Dear colleague,

Eight stacked Kitaev chains with time-reversal symmetry can be deformed into a trivial insulator without closing the gap once interactions are allowed, whereas stacks of one to seven cannot. The integer that labels free-fermion stacks is thereby reduced to an integer modulo eight. I derive this result of Fidkowski and Kitaev for you below, first at the ends and then in the bulk.

**Premises.** Take $n$ chains of spinless fermions $c_{j,\alpha}$, with sites $j=1,\dots,L$ and chain index $\alpha=1,\dots,n$. For each mode define the Majorana operators

$$a=c+c^\dagger,\qquad b=-i(c-c^\dagger).$$

They are Hermitian and square to one, distinct ones anticommute, and $iab=2c^\dagger c-1$. Time reversal $T$ is the antiunitary operator that acts as complex conjugation in the occupation basis. It leaves each $c$ unchanged, so $T^2=+1$ and

$$TaT^{-1}=a,\qquad TbT^{-1}=-b,\qquad TiT^{-1}=-i. \tag{1}$$

I call a Hamiltonian *allowed* if it is a sum of bounded terms of finite range, each Hermitian, even in the fermion operators and invariant under $T$. Evenness means that fermion parity is conserved. The quadratic allowed Hamiltonians form class BDI.

Two stacks are in the same phase if a path of allowed Hamiltonians joins them on a ring, with a unique ground state and a gap that stays finite as $L\to\infty$. Trivial modes may be added on the way. With $t>0$, the trivial stack and the Kitaev stack are

$$H_{\rm triv}=it\sum_{j,\alpha}a_{j,\alpha}b_{j,\alpha},\qquad H_0=it\sum_{j,\alpha}a_{j+1,\alpha}b_{j,\alpha}. \tag{2}$$

Written in terms of $c$, $H_0$ has hopping and pairing of equal magnitude $t$ and zero chemical potential. The link fermions $d_{j,\alpha}=(a_{j+1,\alpha}+ib_{j,\alpha})/2$, which $T$ leaves unchanged, diagonalise it:

$$H_0=t\sum_{j,\alpha}\left(2d^\dagger_{j,\alpha}d_{j,\alpha}-1\right).$$

On a ring both Hamiltonians in (2) therefore have a unique ground state and a gap $2t$.

**The integer of free fermions.** By (1), a Hermitian bilinear of two $a$'s or of two $b$'s is odd under $T$, while $iab$ is even. An allowed quadratic Hamiltonian with translation symmetry thus has the form $i\sum (h_r)_{\alpha\beta}\,a_{j+r,\alpha}b_{j,\beta}$ with real matrices $h_r$. Rotating the $a$'s and the $b$'s separately splits it into independent pairs, whose excitation energies are twice the singular values of $h(k)=\sum_r h_re^{ikr}$. A gap requires $\det h(k)\neq0$, so the winding number

$$\nu=\frac{1}{2\pi i}\int_0^{2\pi}dk\,\frac{\partial_k\det h(k)}{\det h(k)}$$

is an integer that cannot change along a gapped path of such Hamiltonians. For $H_{\rm triv}$ the determinant is constant and $\nu=0$. For $H_0$ it is $t^ne^{ink}$ and $\nu=n$. Each $n$ is then a separate free-fermion phase.

**What an end permits.** Open the ring, so that the sum in $H_0$ runs over $j=1,\dots,L-1$. The operators $\gamma_\alpha\equiv a_{1,\alpha}$ at the left end and $b_{L,\alpha}$ at the right end drop out of $H_0$. These $2n$ Majoranas make $n$ fermions of zero energy, and the ground state is $2^n$-fold degenerate.

All the $\gamma_\alpha$ are even under $T$. For distinct indices,

$$T\,(i\gamma_\alpha\gamma_\beta)\,T^{-1}=-i\gamma_\alpha\gamma_\beta,\qquad T\,\gamma_\alpha\gamma_\beta\gamma_\mu\gamma_\rho\,T^{-1}=\gamma_\alpha\gamma_\beta\gamma_\mu\gamma_\rho .$$

A bilinear needs the factor $i$ to be Hermitian, and is forbidden. A product of four is Hermitian as it stands, because reversing it takes six exchanges, and is allowed. At the right end the minus signs of (1) cancel in any even product, so the same rules hold there. I take the chains longer than the range of any term, so that no term couples the two ends.

**Odd stacks.** For odd $n$, the product $\Gamma=\gamma_1\cdots\gamma_n$ commutes with each $\gamma_\alpha$, and hence with any end Hamiltonian. It also commutes with even operators built from the other Majoranas. Being odd, it reverses the total fermion parity. It therefore maps each eigenstate to an orthogonal one of equal energy, and the degeneracy survives for $n=1,3,5,7$.

**Stacks of two and six.** For even $n$, the end Majoranas act on a space of dimension $2^{n/2}$. Let $X,Y,Z$ be the Pauli matrices, and represent $\gamma_{2m-1}$ and $\gamma_{2m}$ by $X$ and $Y$, respectively, on the $m$-th of $n/2$ tensor factors, with $Z$ on all earlier factors. Majoranas of odd index are then real matrices, and those of even index are imaginary.

On this space time reversal is represented by an antiunitary $T_n$ that leaves every $\gamma_\alpha$ unchanged. With $K$ denoting complex conjugation, the matrix multiplying $K$ must commute with the real Majoranas and anticommute with the imaginary ones. This gives

$$T_2=\gamma_1K,\quad T_4=\gamma_2\gamma_4K,\quad T_6=\gamma_1\gamma_3\gamma_5K,\quad T_8=\gamma_2\gamma_4\gamma_6\gamma_8K .$$

By Schur's lemma each is fixed up to a phase, and that phase cancels in $T_n^2$. An allowed end Hamiltonian commutes with $T_n$ and with the local parity

$$P_n=i^{n/2}\gamma_1\cdots\gamma_n,\qquad P_n^2=1,\qquad T_nP_nT_n^{-1}=(-1)^{n/2}P_n .$$

The last relation follows by conjugating the prefactor. For $n=2$ and $6$, time reversal reverses the local parity, so every end level has an orthogonal partner of the same energy.

**Four chains: a Kramers doublet.** For $n=4$ the local parity is even under time reversal, but another obstruction appears. The matrix $\gamma_2\gamma_4$ is real, so

$$T_4^2=\gamma_2\gamma_4\gamma_2\gamma_4=-1 .$$

By Kramers' theorem every level of an allowed end Hamiltonian is at least twofold degenerate. This square belongs to one end; on the whole Fock space $T^2$ remains $+1$.

To see the doublet, call these four Majoranas group $A$ and add the quartic term

$$U\gamma_1\gamma_2\gamma_3\gamma_4=-UP_A,\qquad U>0,$$

where $P_A=-\gamma_1\gamma_2\gamma_3\gamma_4=Z\otimes Z$. Label the eigenstates of $Z$ with eigenvalues $+1$ and $-1$ by $0$ and $1$. The four end states split into the doublet $|00\rangle,|11\rangle$ at energy $-U$ and the doublet $|01\rangle,|10\rangle$ at $+U$. Now define

$$\begin{aligned}
S_A^x&=-\tfrac i4(\gamma_2\gamma_3+\gamma_1\gamma_4)=\tfrac14(X\otimes X-Y\otimes Y),\\
S_A^y&=-\tfrac i4(\gamma_3\gamma_1+\gamma_2\gamma_4)=\tfrac14(Y\otimes X+X\otimes Y),\\
S_A^z&=-\tfrac i4(\gamma_1\gamma_2+\gamma_3\gamma_4)=\tfrac14(Z\otimes 1+1\otimes Z).
\end{aligned}$$

Applying the right-hand sides to the four states, you find that they act as $X/2$, $Y/2$, $Z/2$ on the lower doublet and annihilate the upper one. The lower doublet is thus a spin $\tfrac12$. Its components are bilinears, so $\mathbf S_A$ is odd under $T$, and a term linear in $\mathbf S_A$, which would split the doublet, is forbidden.

**Nearby modes do not help.** Let the end Hamiltonian also involve a finite number of ordinary modes, either added ones or link fermions. Each brings one $T$-even and one $T$-odd Majorana. For odd $n$ the total count stays odd, and the product of all of them serves as $\Gamma$. For $n=2,6$ the local parity gains a $T$-even factor $iab$ and is still reversed by $T$. For $n=4$, represent the new pair as $P_4\otimes X$ and $P_4\otimes Y$. Then $(\gamma_2\gamma_4\otimes1)K$ acts on it as (1) requires and still squares to $-1$, and the step can be repeated for each further mode. Hence no allowed termination has a nondegenerate end state for $n=1,\dots,7$.

**Eight chains: exchange.** Form a second group $B$ from $\gamma_5,\dots,\gamma_8$, with $P_B$ and $\mathbf S_B$ defined in the same way. Even operators of different groups commute. The product $\mathbf S_A\cdot\mathbf S_B$ is therefore Hermitian, and it is even under $T$ because both factors are odd. So the quartic end Hamiltonian

$$W=-U(P_A+P_B)+J\,\mathbf S_A\cdot\mathbf S_B,\qquad U,J>0, \tag{3}$$

is allowed. It commutes with $P_A$ and $P_B$. If either equals $-1$, the corresponding spin operator vanishes and the exchange contributes nothing. If both equal $+1$, two spins $\tfrac12$ combine to total spin $S$, and

$$\mathbf S_A\cdot\mathbf S_B=\tfrac12\left[S(S+1)-\tfrac32\right],$$

which is $-\tfrac34$ for the singlet and $\tfrac14$ for the triplet. The sixteen end states are as follows.

| Sector | Energy | Degeneracy |
|---|---|---|
| $P_A=P_B=+1$, singlet | $-2U-3J/4$ | 1 |
| $P_A=P_B=+1$, triplet | $-2U+J/4$ | 3 |
| $P_A=-P_B$ | $0$ | 8 |
| $P_A=P_B=-1$ | $2U$ | 4 |

The singlet is the unique ground state, with gap

$$\Delta=\min\left(J,\;2U+\tfrac34J\right). \tag{4}$$

Its local parity is $P_8=\gamma_1\cdots\gamma_8=P_AP_B=+1$. Since it is nondegenerate and $W$ commutes with $T_8$, it is invariant under time reversal up to a phase, in agreement with $T_8^2=(\gamma_2\gamma_4\gamma_6\gamma_8)^2=+1$.

Put the same term on the right end. Both end terms commute with $H_0$, so the spectra add, and the open stack has a unique symmetric ground state with gap

$$g=\min(2t,\Delta). \tag{5}$$

**A gapped path through the bulk.** To prove that eight chains are trivial, I must still give you a path on the ring. Let $W(a_j)$ be (3) built from the eight operators $a_{j,\alpha}$, and likewise $W(b_j)$. The allowed Hamiltonian

$$H_W=\sum_j\left[W(a_j)+W(b_j)\right]$$

has a product of singlets as its unique ground state, with gap $\Delta$. It can be read as a sum over disjoint links $(a_{j+1},b_j)$ or as a sum over disjoint sites $(a_j,b_j)$.

Take the first reading. A link holds eight fermions $d$, and $T$ acts on it as complex conjugation in their occupation basis. The link ground state of $H_0$ is the empty state $|0\rangle$, and that of $H_W$ is the product $|s\rangle$ of two singlets. Both are nondegenerate eigenstates of real matrices, so both can be chosen real, with overlap $q=\langle0|s\rangle\geq0$.

They also have the same fermion parity. Dropping the site labels, the parity of the link is

$$\prod_{\alpha=1}^8(-ia_\alpha b_\alpha)=(a_1\cdots a_8)(b_1\cdots b_8),$$

because $(-i)^8=1$ and moving all the $b$'s to the right takes $1+2+\dots+7=28$ exchanges. Each bracket equals $+1$ in its singlet, so $|s\rangle$ is even, as is $|0\rangle$. For $0\leq\lambda\leq1$ the state

$$|\psi\rangle=(1-\lambda)|0\rangle+\lambda|s\rangle,\qquad \langle\psi|\psi\rangle=1-2\lambda(1-\lambda)(1-q)\geq\tfrac12,$$

is therefore real, even and nonzero. The link operator

$$Q(\lambda)=g\left(1-\frac{|\psi\rangle\langle\psi|}{\langle\psi|\psi\rangle}\right)$$

commutes with parity and with $T$. It is thus an allowed polynomial in the sixteen Majoranas of the link, with a unique ground state and gap $g$.

Measure each link term from its ground energy, and proceed in three stages. First interpolate linearly from the link term of $H_0$ to $Q(0)$. Both annihilate $|0\rangle$ and are at least $g$ on its orthogonal complement, so the same is true of every mixture. Next run $\lambda$ from $0$ to $1$. Last, interpolate linearly from $Q(1)$ to the link term of $H_W$, where the same bound holds with $|s\rangle$ in place of $|0\rangle$. Even operators on disjoint links commute, so doing this on all links at once joins $H_0$ to $H_W$ with a gap of at least $g$ for every $L$.

Now read $H_W$ as a sum over sites. The same construction, with $c$ in place of $d$, joins it to $H_{\rm triv}$. Eight chains are in the trivial phase.

**The classification.** Suppose that $n$ chains could be joined to the trivial stack for some $n$ from one to seven. The quasi-adiabatic continuation theorem, which holds for gapped paths of local Hamiltonians, would supply a quasi-local unitary between the two ground states that respects parity and $T$. Restricted to a long open segment and applied to the trivial state, it would terminate the bulk of $n$ chains in a nondegenerate symmetric end state. We have excluded such a state, so these stacks are nontrivial.

They also differ from one another. If stacks of $m$ and $n$ chains, with $0\leq m<n\leq7$, shared a phase, adding $8-n$ chains to both would make $8-(n-m)$ chains trivial, although that number lies between one and seven. Stacking adds chain numbers, and eight chains can be removed, so under the stated premises the phases of the stacks form the group

$$\boxed{\;\mathbb Z/8\mathbb Z=\mathbb Z_8,\qquad\text{labelled by }\nu\bmod 8\;}$$

**Numbers for eight chains.** Take a model stack with the assumed parameters $t$ = 1 meV, $U$ = 0.1 meV and $J$ = 0.08 meV, and with the term (3) on each end. Its bulk gap is 2 meV. Without interactions the open stack has $2^8$ ground states. The $U$ terms leave sixteen, from two Kramers doublets at each end, and the exchange leaves one.

At each end the singlet lies at −0.260 meV, the triplet at −0.180 meV, the eightfold level at zero and the fourfold level at 0.200 meV. By (4) and (5) the gap of the whole stack is 0.0800 meV, set by the singlet–triplet splitting. A single $\gamma_\alpha$ reverses one of $P_A$ and $P_B$, so it takes the singlet into the eightfold level. Tunnelling one fermion into an end Majorana, which costs no energy in the free stack, now costs $2U+3J/4$ = 0.260 meV.

The plot below shows you the excitation energies of one end, measured from the singlet, as functions of $J$ at fixed $U$ = 0.1 meV, together with the bulk gap for $t$ = 1 meV. The lowest of these energies is the gap $g$ of the open stack. It is set by the triplet up to $J=8U$ = 0.80 meV, then by the eightfold level, and beyond $J=8(t-U)/3$ = 2.4 meV by the bulk.

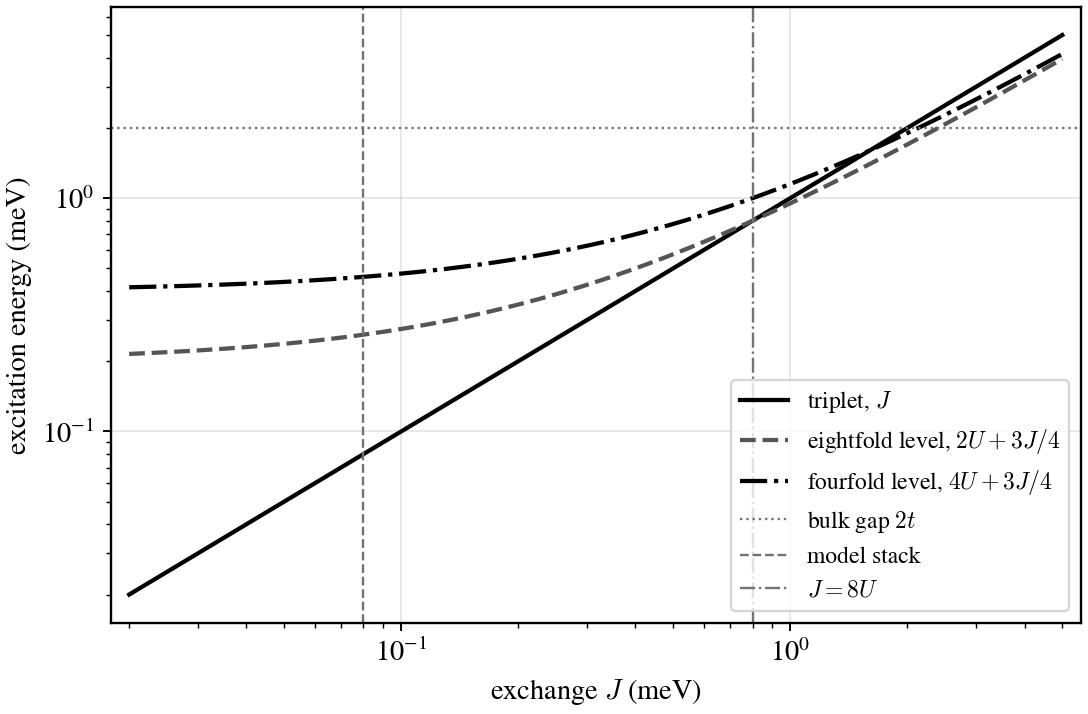

Finally, hold this model at a temperature $\Theta$ = 0.2 K, in an ensemble that includes both fermion parities, so that the two ends and the bulk are statistically independent. With $\beta=1/k_B\Theta$, the table gives the probability of finding an end in its singlet as

$$p=\left[1+3e^{-\beta J}+8e^{-\beta(2U+3J/4)}+4e^{-\beta(4U+3J/4)}\right]^{-1}.$$

Here $k_B\Theta$ = 0.0172 meV, and you would find the end in its unique symmetric state with probability $p$ = 0.972, against $1/16$ for each end state of the free stack.